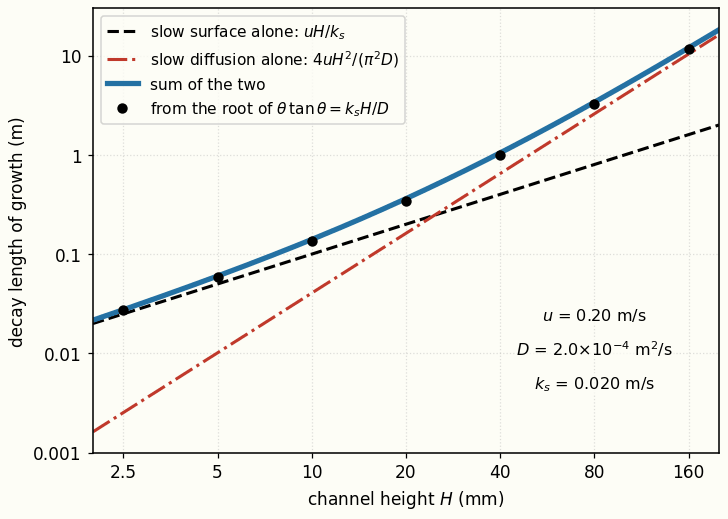

A gas carrying a dilute precursor flows at uniform speed $u$ through a flat channel of height $H$. The precursor diffuses across the channel with diffusivity $D$, and a film growing on the lower wall consumes it at a rate $k_s$ times the concentration there. Far enough downstream, growth falls by a factor $e$ over each decay length $L$. With diffusion along the flow neglected, the slowest-decaying profile across the channel gives

$$L=\frac{uH^2}{D\theta^2},\qquad \theta\tan\theta=\frac{k_sH}{D},\qquad 0<\theta<\frac{\pi}{2}.$$

**Claim.** The surface and diffusion contributions add:

$$L=\frac{uH}{k_s}+\beta\,\frac{uH^2}{D},\qquad \frac13<\beta<\frac{4}{\pi^2}.$$

**Proof.** Split $1/\theta^2$ into two parts:

$$\frac1{\theta^2}=\frac{1}{\theta\tan\theta}+\beta,\qquad \beta=\frac{1-\theta\cot\theta}{\theta^2}.$$

Multiplied by $uH^2/D$, the first part is exactly $uH/k_s$. For the second, the standard expansion of the cotangent gives

$$\beta=2\sum_{n=1}^{\infty}\frac{1}{n^2\pi^2-\theta^2}.$$

Every term grows with $\theta$, so $\beta$ lies between its end values. At $\theta\to0$ it is $(2/\pi^2)(\pi^2/6)=1/3$; at $\theta=\pi/2$ the cotangent vanishes and $\beta=4/\pi^2\approx0.405$. $\blacksquare$

**Test.** The blue curve uses the upper value of $\beta$ at every height, so no black point may lie above it. Look closely at 20 mm, where the point sits slightly below the middle of the blue stroke. There $uH^2/D=0.40$ m, and the claim confines $L$ to between 0.333 and 0.362 m. On this logarithmic axis that whole interval is narrower than the stroke.

The points approach the curve at both ends for different reasons. On the left, $\beta$ is near $1/3$, but the diffusion term it multiplies is small. On the right, $\beta$ itself approaches $4/\pi^2$.

Now find where the dashed and red lines cross. Equating them gives

$$H_\times=\frac{\pi^2D}{4k_s},$$

which you can check against the axis using the printed constants. The speed has cancelled: faster flow lifts both lines equally and leaves the crossing height unchanged. Well to the left of it, a faster surface reaction shortens $L$ almost in proportion; well to the right, it hardly matters.

**A new case.** Change the carrier gas so that $D$ doubles, with $u$ and $k_s$ fixed. What is $L$ in a 40 mm channel?

Read the dashed and red lines at 40 mm. Keep the first value, halve the second and add them. You should get about 0.7 m, compared with about 1 m for the original gas. Doubling $D$ has not halved $L$, because the surface contribution is untouched. The crossing has moved to twice its former height, so this channel, which was on the diffusion side, is now on the surface side.